# Why is the shot noise of leakage through a single oxide trap below $2qI$?

**Question**

I am modelling leakage through a thin HfO$_2$ gate stack in which all of the current passes through one oxide trap. An electron tunnels from the cathode onto the trap, stays for a random time, and tunnels on to the anode. Both steps are random, so I expected the full shot noise $2qI$. My simulation gives less. Where does the reduction come from, how large can it get, and can I use it to find out where in the oxide the trap sits?

---

**Answer**

The reduction comes from the trap's memory. An electron that has just left leaves the trap empty, and the next one cannot leave until the trap has been refilled. The problems below turn this into a formula and then apply it to your stack.

**Premises and conventions**

- The trap is one nondegenerate level holding zero or one electron.
- An empty trap is filled from the cathode at rate $G_L$. A full trap is emptied into the anode at rate $G_R$. Both rates are positive and constant in time.
- Reverse tunnelling is absent: at the trap energy the cathode states are full and the anode states are empty.
- Each tunnelling step is instantaneous, and the process is stationary.
- $q>0$ is the elementary charge and $I>0$ is the magnitude of the mean current.
- Noise spectra are one-sided. For a quantity with autocovariance $C(\tau)$,
$$S(\omega)=2\int_{-\infty}^{\infty}C(\tau)\cos(\omega\tau)\,d\tau .$$
- The Fano factor is $F=S(0)/(2qI)$. Independent charge pulses have $C(\tau)=qI\,\delta(\tau)$, hence $S=2qI$ and $F=1$.

I write $\Gamma=G_L+G_R$ throughout.

## Problem 1: mean current and memory time

*Find the mean current, and find how the occupation of the trap recovers after an electron has left.*

**Solution.** Let $p(t)$ be the probability that the trap is full. Filling requires an empty trap and emptying requires a full one, so
$$\frac{dp}{dt}=G_L(1-p)-G_R\,p=G_L-\Gamma p .$$

Setting the derivative to zero gives the stationary occupation
$$\bar p=\frac{G_L}{\Gamma},\qquad 1-\bar p=\frac{G_R}{\Gamma}.$$

Electrons leave at the mean rate $r=G_R\bar p$, and therefore
$$I=qr=q\,\frac{G_LG_R}{G_L+G_R}.$$

Equivalently, $1/r=1/G_L+1/G_R$: the mean time per transferred electron is the mean filling time plus the mean emptying time.

Just after an exit the trap is empty. Solving the rate equation with $p(0)=0$ gives
$$p(t)=\bar p\left(1-e^{-\Gamma t}\right).$$

The memory of an exit fades at the rate $\Gamma$, the sum of the two rates.

## Problem 2: noise of the exit current

*Treat the electrons crossing from trap to anode as a train of sharp pulses of charge $q$. Find the spectrum of this current $i_R$.*

**Solution.** The autocovariance has two parts.

*A pulse with itself.* Pulses arrive at mean rate $r$, which contributes $q^2r\,\delta(\tau)$.

*A pulse with a later one.* Given an exit at time zero, the exit rate at a later time $\tau$ is $G_R\,p(\tau)$ with the recovering occupation of Problem 1:
$$G_R\,p(\tau)=r\left(1-e^{-\Gamma\tau}\right).$$
The correlation of two different pulses is thus $q^2r\cdot r(1-e^{-\Gamma\tau})$. Subtracting the squared mean $q^2r^2$ leaves $-q^2r^2e^{-\Gamma\tau}$. An autocovariance is even in $\tau$, so
$$C_R(\tau)=q^2r\,\delta(\tau)-q^2r^2e^{-\Gamma|\tau|}.$$

The negative term expresses the missing exits behind each exit. With
$$\int_{-\infty}^{\infty}e^{-\Gamma|\tau|}\cos(\omega\tau)\,d\tau=\frac{2\Gamma}{\Gamma^2+\omega^2}$$
and $r\Gamma=G_LG_R$, the spectrum is
$$\frac{S_R(\omega)}{2qI}=1-\frac{2G_LG_R}{\Gamma^2+\omega^2}.$$

At zero frequency this becomes
$$\frac{S_R(0)}{2qI}=\frac{\Gamma^2-2G_LG_R}{\Gamma^2}=\frac{G_L^2+G_R^2}{(G_L+G_R)^2}.$$

## Problem 3: noise in the external circuit

*The gate lead also carries displacement current. By the Ramo–Shockley theorem, a step from cathode to trap drives a charge $aq$ through the lead and a step from trap to anode drives $(1-a)q$, with $0\le a\le1$ fixed by the trap position and the dielectric layers. Does the zero-frequency result survive?*

**Solution.** Let $i_L$ be the pulse current from cathode to trap. With the electrode voltages held constant, the lead current is
$$i=a\,i_L+(1-a)\,i_R .$$

For any two real or complex amplitudes,
$$|a\,i_L+(1-a)\,i_R|^2=a|i_L|^2+(1-a)|i_R|^2-a(1-a)|i_L-i_R|^2 ,$$
and the same relation holds between the spectra. Three spectra are needed.

1. $S_R$ is known from Problem 2.
2. $S_L$ follows by exchanging roles. Just after an entry the trap is full, and the probability that it is empty recovers as $(1-\bar p)(1-e^{-\Gamma\tau})$. The entry rate is then $r(1-e^{-\Gamma\tau})$, the same expression as before, so $S_L=S_R$.
3. Charge conservation gives $i_L-i_R=q\,dn/dt$, where $n$ is 0 or 1. If the trap is full at time zero, it is full at $\tau>0$ with probability $\bar p+(1-\bar p)e^{-\Gamma\tau}$. The autocovariance of $n$ is therefore $\bar p(1-\bar p)e^{-\Gamma|\tau|}$, and
$$S_n(\omega)=\frac{4\,\bar p(1-\bar p)\,\Gamma}{\Gamma^2+\omega^2},\qquad \bar p(1-\bar p)=\frac{G_LG_R}{\Gamma^2}.$$

A time derivative multiplies a spectrum by $\omega^2$, so the spectrum of $i_L-i_R$ is $q^2\omega^2S_n$. Dividing it by $2qI=2q^2G_LG_R/\Gamma$ gives $2\omega^2/(\Gamma^2+\omega^2)$. Collecting the terms,
$$\boxed{\;\frac{S(\omega)}{2qI}=1-\frac{2\left[G_LG_R+a(1-a)\,\omega^2\right]}{\Gamma^2+\omega^2}\;}$$

At $\omega=0$ the factor $a$ drops out. The noise in the gate lead has the Fano factor
$$\boxed{\;F=\frac{G_L^2+G_R^2}{(G_L+G_R)^2}\;}$$
whatever the division of the displacement charge.

## Problem 4: limits, and the rates from two readings

*Find the range of $F$. Then express both rates through $I$ and $F$.*

**Solution.** Since $G_L^2+G_R^2=\tfrac12(G_L+G_R)^2+\tfrac12(G_L-G_R)^2$,
$$F=\frac12+\frac12\left(\frac{G_L-G_R}{G_L+G_R}\right)^2 .$$

The square is zero for equal rates and below one for any two positive rates. Hence
$$\frac12\le F<1,$$
with the minimum $1/2$ at $G_L=G_R$. When one rate becomes much smaller than the other, $F$ tends to 1: the slow step then sets the timing of nearly the whole cycle, and a single random step is a Poisson process.

For the inversion, write $F=1-2G_LG_R/\Gamma^2$ and insert $G_LG_R=\Gamma I/q$. This gives $F=1-2I/(q\Gamma)$, or
$$\Gamma=\frac{2I}{q(1-F)} .$$

The first formula of this problem gives $|G_L-G_R|=\Gamma\sqrt{2F-1}$. The faster and the slower rate are
$$G_\pm=\frac{\Gamma}{2}\left(1\pm\sqrt{2F-1}\right).$$

Both $I$ and $F$ are unchanged when $G_L$ and $G_R$ are exchanged. The two readings give the pair of rates, but not which rate belongs to which electrode.

## Problem 5: from trap position to Fano factor

*Model the HfO$_2$ stack as a uniform barrier of thickness $d$ with the trap at distance $x$ from the cathode. Take the barrier above the trap level as flat, with height $\phi$ and effective mass $m^*$. Find $F(x)$ and evaluate it for $d=$ 4 nm.*

**Solution.** Under a flat barrier the tunnelling amplitude decays with the constant $\kappa=\sqrt{2m^*\phi}/\hbar$, and the rates follow the squared amplitude. With the same prefactor $\nu$ assumed for both steps,
$$G_L=\nu e^{-2\kappa x},\qquad G_R=\nu e^{-2\kappa(d-x)} .$$

Define $u=\kappa(d-2x)$. Then $G_L=\nu e^{-\kappa d}e^{u}$ and $G_R=\nu e^{-\kappa d}e^{-u}$, so that
$$\frac{G_L-G_R}{G_L+G_R}=\tanh u,\qquad F=\frac12\left(1+\tanh^2u\right),\qquad I=\frac{q\nu e^{-\kappa d}}{2\cosh u}.$$

The trap at the midplane, $u=0$, has the largest current $I_{\max}$ and the smallest Fano factor. Because $\tanh^2u=1-1/\cosh^2u$, the two are tied together:
$$F=1-\frac12\left(\frac{I}{I_{\max}}\right)^2 .$$

For numbers I use an assumed barrier height of 1.5 eV and an assumed effective mass of 0.15 free-electron masses. They give $\kappa=$ 2.43 nm$^{-1}$ and the following values:

| $x$ (nm) | $G_L/G_R$ | $I/I_{\max}$ | $F$ |
|---|---|---|---|
| 1.6 | 48.8 | 0.280 | 0.961 |
| 1.8 | 6.99 | 0.662 | 0.781 |
| 2.0 | 1 | 1 | 0.500 |

The last row is the midplane. A trap at $d-x$ has the same $I$ and $F$ as one at $x$, with the ratio of the rates inverted.

## Problem 6: locating the trap in the HfO$_2$ stack

*Suppose the stack of Problem 5 carries a leakage current of 30 pA, all of it through the trap. After subtraction of the instrument noise, the current noise at 10⁶ Hz is 6.5 × 10⁻³⁰ A$^2$/Hz. Find the rates and the possible trap positions.*

**Solution.**

*Fano factor.* Full shot noise would be $2qI=$ 9.61 × 10⁻³⁰ A$^2$/Hz. If the reading stands for $S(0)$, then $F=$ 0.676, which lies between $1/2$ and 1 as Problem 4 requires.

*Rates.* Problem 4 gives $\Gamma=$ 1.16 × 10⁹ s$^{-1}$, and from it
$G_+=$ 9.21 × 10⁸ s$^{-1}$ and $G_-=$ 2.35 × 10⁸ s$^{-1}$.

*Was the frequency low enough?* Problem 3 gives
$$\frac{S(\omega)-S(0)}{2qI}=\frac{2\omega^2}{\Gamma^2+\omega^2}\left[\bar p(1-\bar p)-a(1-a)\right].$$
Both products lie between 0 and $1/4$, so the magnitude of the difference is at most $\tfrac12\,\omega^2/(\Gamma^2+\omega^2)$. With $\omega=2\pi f$ and the rates just found, this bound is 1.5 × 10⁻⁵. It is less than a thousandth of $F$, so using the reading as $S(0)$ is consistent.

*Position.* From $\tanh^2u=2F-1$, the trap lies off the midplane by
$$\delta=\frac{\operatorname{artanh}\sqrt{2F-1}}{2\kappa},$$
which is 0.141 nm. The candidates are $x=$ 1.86 nm, where filling is the faster step, and $x=$ 2.14 nm, where emptying is the faster step. These positions inherit the assumed barrier height, mass and common prefactor. The two rates do not depend on those assumptions.

*If the trap accepts either spin.* Let the charging energy forbid a second electron. An empty trap then has two states to fill, while a full one has a single electron to lose, so $G_L=2\nu e^{-2\kappa x}$ and $G_R$ is unchanged. Problems 1 to 4 use the total filling rate and keep their form. The ratio of the rates becomes
$$\frac{G_L}{G_R}=2e^{2\kappa(d-2x)}=\exp\left\{2\kappa\left[d-2\left(x-\frac{\ln2}{4\kappa}\right)\right]\right\}.$$
Both candidate positions move towards the anode by $\ln2/(4\kappa)$, here 0.0713 nm, and the minimum $F=1/2$ moves with them.

Which trap positions are compatible with the measured Fano factor? The plot shows $F$ against $x$ for a single level and for a trap that accepts either spin, with $d=$ 4 nm, $\phi=$ 1.5 eV and $m^*$ equal to 0.15 free-electron masses; the horizontal line is the value from the noise reading. Each curve meets the line once on either side of its minimum, so the reading leaves two candidates in both cases, and the spin choice shifts the pair towards the anode without changing its separation.

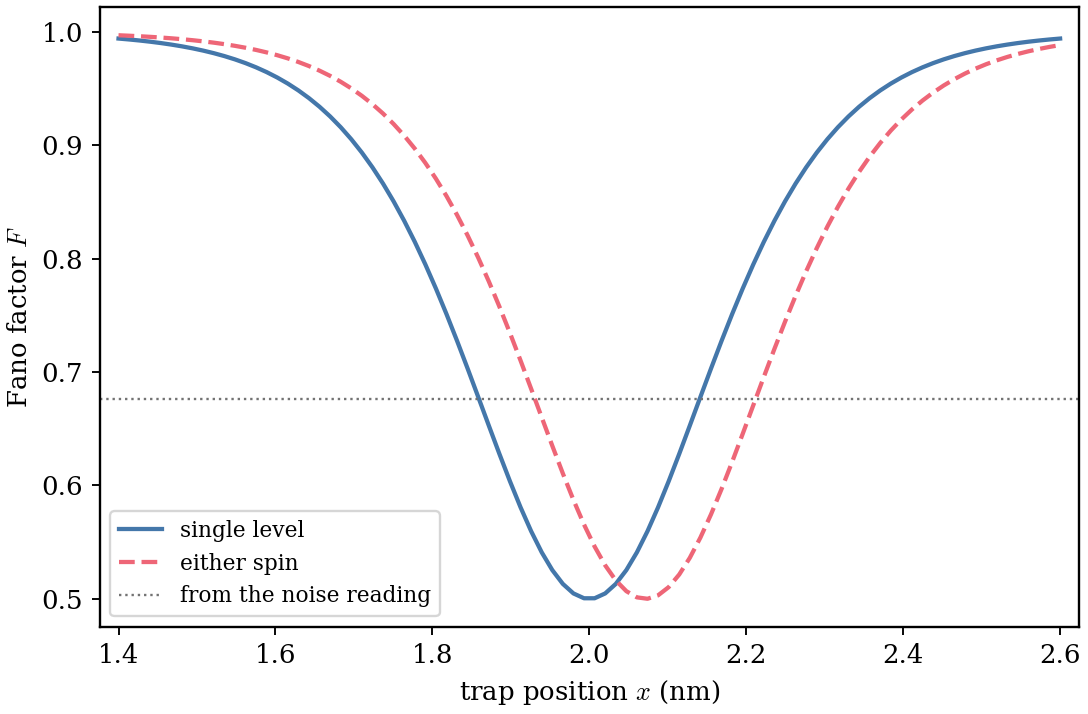

